\section*{Type I phase matching and walk-off in a uniaxial crystal}

A frequency doubler turns a fundamental wave at angular frequency \(\omega\) into a harmonic at \(2\omega\). Six problems lead from the permittivity of a uniaxial crystal to the cut angle, the angular tolerance and the useful crystal length.

\textbf{Conventions.} The crystal is lossless, nonmagnetic and uniaxial, with its optic axis along \(z\). At each frequency it has an ordinary index \(n_o\) and a principal extraordinary index \(n_e\). It is called positive if \(n_e>n_o\) and negative if \(n_e<n_o\). The wave vector \(\mathbf k\) lies in the \(xz\) plane at an angle \(\theta\) to the axis, with \(0\le\theta\le 90^\circ\). Fields vary as \(e^{i(\mathbf k\cdot\mathbf r-\omega t)}\), and \(\lambda\) is the vacuum wavelength of the fundamental. In the labels ooe and eeo the first two letters give the polarization of the fundamental and the last that of the harmonic.

\subsection*{Problem 1. The index seen by each polarization}

Find the refractive indices of the two plane waves that travel at angle \(\theta\).

\textbf{Solution.} Maxwell's equations give \(\mathbf k\times\mathbf E=\omega\mu_0\mathbf H\) and \(\mathbf k\times\mathbf H=-\omega\mathbf D\). Eliminating \(\mathbf H\) and writing \(\mathbf k=(n\omega/c)\hat{\mathbf k}\) yields
\begin{equation}
\mathbf D=\varepsilon_0 n^2\left[\mathbf E-\hat{\mathbf k}(\hat{\mathbf k}\cdot\mathbf E)\right].
\label{eq:wave}
\end{equation}
So \(\mathbf D\) is perpendicular to \(\mathbf k\). For a field along \(y\), the crystal gives \(\mathbf D=\varepsilon_0n_o^2\mathbf E\), and equation (\ref{eq:wave}) gives \(n=n_o\) at every \(\theta\). This is the ordinary wave.

The other polarization lies in the \(xz\) plane. Take the unit vectors
\begin{equation}
\hat{\mathbf k}=(\sin\theta,0,\cos\theta),\qquad
\hat{\mathbf d}=(\cos\theta,0,-\sin\theta),
\end{equation}
where \(\hat{\mathbf d}\) points in the direction of growing \(\theta\), away from the axis. With \(\mathbf D=D\hat{\mathbf d}\) and \(D>0\), the field is
\begin{equation}
\mathbf E=\frac{D}{\varepsilon_0}\left(\frac{\cos\theta}{n_o^2},\,0,\,-\frac{\sin\theta}{n_e^2}\right).
\label{eq:field}
\end{equation}
The component of equation (\ref{eq:wave}) along \(\hat{\mathbf d}\) is \(D=\varepsilon_0n^2\,\hat{\mathbf d}\cdot\mathbf E\), hence
\begin{equation}
\frac{1}{n(\theta)^2}=\frac{\cos^2\theta}{n_o^2}+\frac{\sin^2\theta}{n_e^2}.
\label{eq:index}
\end{equation}
This is the extraordinary wave. Its index runs monotonically from \(n_o\) at \(\theta=0\) to \(n_e\) at \(\theta=90^\circ\), because the right-hand side is linear in \(\sin^2\theta\).

\subsection*{Problem 2. The direction of the energy flow}

Find the angle \(\rho\) from \(\mathbf k\) to the Poynting vector of the extraordinary wave, counted positive away from the optic axis. Relate it to the slope of \(n(\theta)\).

\textbf{Solution.} Split the field of equation (\ref{eq:field}) into components along \(\hat{\mathbf k}\) and \(\hat{\mathbf d}\):
\begin{equation}
E_k=\frac{D}{\varepsilon_0}\sin\theta\cos\theta\left(\frac1{n_o^2}-\frac1{n_e^2}\right),\qquad
E_d=\frac{D}{\varepsilon_0n(\theta)^2}.
\end{equation}
The magnetic field points along \(\hat{\mathbf k}\times\hat{\mathbf d}=\hat{\mathbf y}\). The product \(\mathbf E\times\mathbf H\) is therefore proportional to \(E_d\hat{\mathbf k}-E_k\hat{\mathbf d}\), and \(\tan\rho=-E_k/E_d\):
\begin{equation}
\tan\rho=\frac{n(\theta)^2}{2}\left(\frac1{n_e^2}-\frac1{n_o^2}\right)\sin2\theta .
\label{eq:walk}
\end{equation}
All indices here belong to the frequency of the extraordinary wave. The energy of this wave drifts away from the axis in a negative crystal and toward it in a positive one. The ordinary wave has \(\mathbf E\) parallel to \(\mathbf D\), so its energy flows along \(\mathbf k\).

Differentiating equation (\ref{eq:index}) gives
\begin{equation}
-\frac{2}{n^3}\frac{dn}{d\theta}=\left(\frac1{n_e^2}-\frac1{n_o^2}\right)\sin2\theta ,
\qquad\mbox{so}\qquad
\frac{dn}{d\theta}=-n\tan\rho .
\label{eq:slope}
\end{equation}
Walk-off and angular sensitivity of the index are thus one property of the crystal.

\subsection*{Problem 3. The phase-matching angle}

Find the angle at which a collinear harmonic grows in step with its source, for ooe and for eeo. Decide which process each sign of crystal rules out if \(n_o(2\omega)>n_o(\omega)\).

\textbf{Solution.} Let \(\zeta\) be the distance along \(\mathbf k\). For plane waves and a fundamental amplitude \(A_1\) that is not depleted, the harmonic amplitude obeys
\begin{equation}
\frac{dA_2}{d\zeta}=i\kappa A_1^2e^{i\Delta k\,\zeta},\qquad
\Delta k=2k_1-k_2=\frac{4\pi}{\lambda}(n_1-n_2),
\label{eq:growth}
\end{equation}
where \(n_1\) and \(n_2\) are the indices seen by fundamental and harmonic. The coupling \(\kappa\) is taken as constant and nonzero. Integration over a length \(L\) from \(A_2(0)=0\) gives
\begin{equation}
|A_2(L)|^2=|\kappa|^2|A_1|^4L^2\left[\frac{\sin(\Delta kL/2)}{\Delta kL/2}\right]^2 .
\label{eq:sinc}
\end{equation}
The bracket is largest at \(\Delta k=0\), that is, at \(n_1=n_2\).

For ooe the harmonic is extraordinary and the condition is \(n(\theta,2\omega)=n_o(\omega)\). Putting \(\cos^2\theta=1-\sin^2\theta\) into equation (\ref{eq:index}) gives
\begin{equation}
\sin^2\theta_{\rm ooe}=\frac{n_o(\omega)^{-2}-n_o(2\omega)^{-2}}{n_e(2\omega)^{-2}-n_o(2\omega)^{-2}} .
\label{eq:ooe}
\end{equation}
For eeo the fundamental is extraordinary and the condition is \(n(\theta,\omega)=n_o(2\omega)\). The two frequencies exchange their places:
\begin{equation}
\sin^2\theta_{\rm eeo}=\frac{n_o(2\omega)^{-2}-n_o(\omega)^{-2}}{n_e(\omega)^{-2}-n_o(\omega)^{-2}} .
\label{eq:eeo}
\end{equation}

Now let \(n_o(2\omega)>n_o(\omega)\). The eeo process has to raise the index of the fundamental above \(n_o(\omega)\), which requires \(n_e(\omega)>n_o(\omega)\). An angle strictly between 0 and \(90^\circ\) exists if
\begin{equation}
n_o(\omega)<n_o(2\omega)<n_e(\omega).
\label{eq:exist}
\end{equation}
The ooe process has to lower the index of the harmonic below \(n_o(2\omega)\), which requires \(n_e(2\omega)<n_o(2\omega)\). A crystal that is positive at both frequencies therefore cannot match ooe, and a crystal that is negative at both cannot match eeo.

\subsection*{Problem 4. Walk-off and tolerance at the match}

For eeo, express the walk-off at the matched angle through the three indices in condition (\ref{eq:exist}). Then find how far \(\mathbf k\) may turn in the \(xz\) plane before the harmonic vanishes.

\textbf{Solution.} Equation (\ref{eq:eeo}) and its complement give
\begin{equation}
\sin^2\theta\cos^2\theta=
\frac{\left[n_o(\omega)^{-2}-n_o(2\omega)^{-2}\right]\left[n_o(2\omega)^{-2}-n_e(\omega)^{-2}\right]}
{\left[n_o(\omega)^{-2}-n_e(\omega)^{-2}\right]^2}.
\end{equation}
At the match \(n(\theta,\omega)=n_o(2\omega)\). Inserting both into equation (\ref{eq:walk}) cancels the denominator:
\begin{equation}
|\tan\rho|=\sqrt{\left[\frac{n_o(2\omega)^2}{n_o(\omega)^2}-1\right]\left[1-\frac{n_o(2\omega)^2}{n_e(\omega)^2}\right]} .
\label{eq:closed}
\end{equation}
The walk-off vanishes when \(n_e(\omega)=n_o(2\omega)\), for which equation (\ref{eq:eeo}) gives \(\theta=90^\circ\).

For the tolerance, \(\Delta k=(4\pi/\lambda)[n(\theta,\omega)-n_o(2\omega)]\). Equation (\ref{eq:slope}) turns its slope into
\begin{equation}
\frac{d\Delta k}{d\theta}=-\frac{4\pi}{\lambda}\,n\tan\rho .
\end{equation}
The first zeros of equation (\ref{eq:sinc}) lie at \(\Delta kL=\pm2\pi\). To first order in the turn, they are reached at
\begin{equation}
\delta\theta_0=\frac{\lambda}{2nL|\tan\rho|},\qquad n=n_o(2\omega),
\label{eq:tol}
\end{equation}
on either side of the match. This angle is measured inside the crystal. If the entrance face is perpendicular to the matched \(\mathbf k\), continuity of the tangential wave vector makes the corresponding turn in air \(n\,\delta\theta_0\), again to first order.

The same slope converts an error \(\delta n\) in \(n_o(2\omega)\) into an error of the calculated cut angle. Keeping \(n(\theta,\omega)=n_o(2\omega)\) while \(n_o(2\omega)\) changes requires, to first order,
\begin{equation}
|\delta\theta|=\frac{|\delta n|}{n|\tan\rho|} .
\label{eq:err}
\end{equation}

\subsection*{Problem 5. The useful length for a Gaussian beam}

A phase-matched fundamental enters with amplitude \(a\,e^{-(\xi^2+\eta^2)/w_0^2}\), where \(\xi\) runs along \(\hat{\mathbf d}\) and \(\eta\) along \(y\). Depletion and diffraction are left out. Find how walk-off changes the harmonic power.

\textbf{Solution.} In eeo the fundamental drifts sideways with slope \(s=\tan\rho\), while the harmonic travels along \(\mathbf k\). Integrating equation (\ref{eq:growth}) at fixed \(\xi\) and \(\eta\), with \(\Delta k=0\), gives the field at the exit:
\begin{equation}
A_2=i\kappa a^2\int_0^L
e^{-2[(\xi-s\zeta)^2+\eta^2]/w_0^2}\,d\zeta .
\label{eq:field2}
\end{equation}
The substitution \(\zeta\to L-\zeta\) shows that this profile is symmetric about \(\xi=sL/2\). The harmonic thus leaves the crystal centred at half the displacement of the fundamental.

The power is proportional to \(|A_2|^2\) integrated over \(\xi\) and \(\eta\). Squaring produces two path variables \(\zeta\) and \(\zeta'\), and the exponent can be rearranged with
\begin{equation}
2(\xi-s\zeta)^2+2(\xi-s\zeta')^2
=4\left[\xi-\frac{s(\zeta+\zeta')}{2}\right]^2+s^2(\zeta-\zeta')^2 .
\end{equation}
The integral over \(\xi\) of the first term does not depend on \(\zeta\) or \(\zeta'\). The ratio \(G\) of the power to its value at \(s=0\) is therefore
\begin{equation}
G=\frac1{L^2}\int_0^L\!\!\int_0^L e^{-s^2(\zeta-\zeta')^2/w_0^2}\,d\zeta\,d\zeta'
=\frac2{L^2}\int_0^L(L-u)\,e^{-s^2u^2/w_0^2}\,du .
\end{equation}
With \(t=|s|L/w_0\), the integral is
\begin{equation}
G(t)=\frac{\sqrt\pi\,{\rm erf}(t)}{t}-\frac{1-e^{-t^2}}{t^2}.
\label{eq:G}
\end{equation}

For large \(t\) the product \(tG\) tends to \(\sqrt\pi\). The harmonic power, proportional to \(L^2G\), then approaches proportionality to \(L\,L_a\) with the aperture length
\begin{equation}
L_a=\frac{\sqrt\pi\,w_0}{|\tan\rho|}\approx\frac{\sqrt\pi\,w_0}{|\rho|}
\qquad(|\rho|\ll1\mbox{ in radians}).
\label{eq:La}
\end{equation}
So \(L_a\) marks the change from quadratic to linear growth. At \(L=L_a\) one has \(t=\sqrt\pi\) and \(G=\) 0.683.

The harmonic power bends away from the quadratic law and approaches the linear one, and these two limiting laws cross at \(L=L_a\). The figure shows this power as \(L^2G/L_a^2\) against \(L/L_a\) on logarithmic axes, with the fundamental amplitude, \(w_0\) and \(\rho\) held fixed.

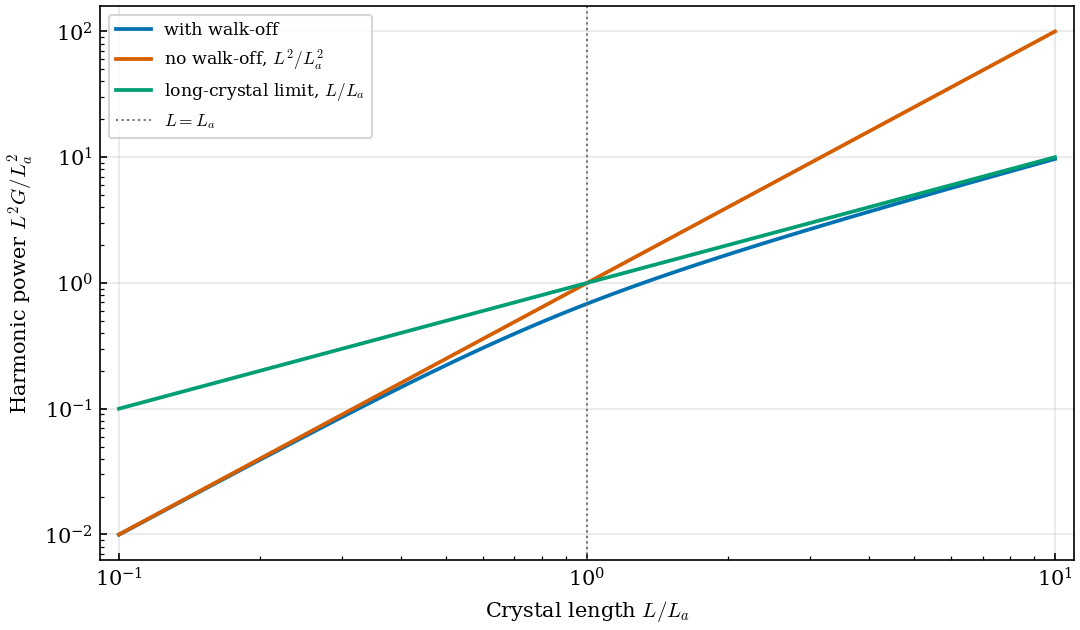

In ooe the harmonic drifts and the fundamental does not. Light generated at \(\zeta\) then reaches the exit displaced by \(s(L-\zeta)\), and the substitution \(\zeta\to L-\zeta\) leads back to equation (\ref{eq:field2}). Equations (\ref{eq:G}) and (\ref{eq:La}) hold for both processes, with \(\rho\) taken for the wave that is extraordinary.

\subsection*{Problem 6. Mid-infrared doubling in a ZnGeP\(_2\) model}

A fundamental of wavelength 9.6 \(\mu\)m with \(w_0=\) 200 \(\mu\)m is to be doubled in ZnGeP\(_2\), treated as positive uniaxial. The crystal is 20 mm long, and its faces are perpendicular to the matched \(\mathbf k\). The indices are assumed model values: \(n_o(\omega)=\) 3.08, \(n_e(\omega)=\) 3.12 and \(n_o(2\omega)=\) 3.11. Check the photon energy against the band gap, then find the cut angle, the walk-off, the tolerance and the effect of walk-off on the power.

\textbf{Solution.}

\textit{Photon energy.} The harmonic photon carries \(2hc/\lambda=\) 0.258 eV. The compiled gap at \(\Gamma\) is 1.8 eV (Ghosh 2024). Even two harmonic photons together carry less than this, so neither one nor two of them can lift an electron across the gap at \(\Gamma\).

\textit{Choice of process.} The assumed indices satisfy condition (\ref{eq:exist}), so eeo can be matched. The fundamental is polarized in the plane of \(\mathbf k\) and the optic axis, and the harmonic is polarized perpendicular to that plane.

\textit{Cut angle.} Equation (\ref{eq:eeo}) gives \(\sin^2\theta=\) 0.754 and \(\theta=\) 60.2 degrees. By equation (\ref{eq:err}), an error of 0.001 in \(n_o(2\omega)\) would move this angle by 1.6 degrees. The angle belongs to the assumed indices.

\textit{Walk-off.} Equation (\ref{eq:closed}) gives \(|\tan\rho|=\) 0.0112, or \(|\rho|=\) 0.641 degrees. It is the fundamental that drifts, and it drifts toward the optic axis because the model crystal is positive. Over the crystal length its centre moves by 0.224 mm. The harmonic emerges displaced by half as much.

\textit{Tolerance.} Equation (\ref{eq:tol}) places the first zeros of the plane-wave harmonic at 0.40 degrees from the match inside the crystal. In air this corresponds to a turn of 1.2 degrees.

\textit{Useful length.} Equation (\ref{eq:La}) gives \(L_a=\) 31.7 mm. Using \(|\rho|\) in radians instead of \(|\tan\rho|\) changes this by a fraction of 4 × 10⁻⁵. The crystal is shorter than \(L_a\), and equation (\ref{eq:G}) gives \(G=\) 0.834. The harmonic power is thus 83 percent of what the same beam would produce without walk-off.

\textit{A longer crystal.} Without walk-off, doubling the length would multiply the harmonic power by 4. With it, the factor is \(4G(2t)/G(t)=\) 2.84, under the premises of Problem 5. Equation (\ref{eq:tol}) also halves the angular tolerance. A wider beam lengthens \(L_a\) in proportion to \(w_0\), but at fixed power it lowers the intensity of the fundamental as \(1/w_0^2\).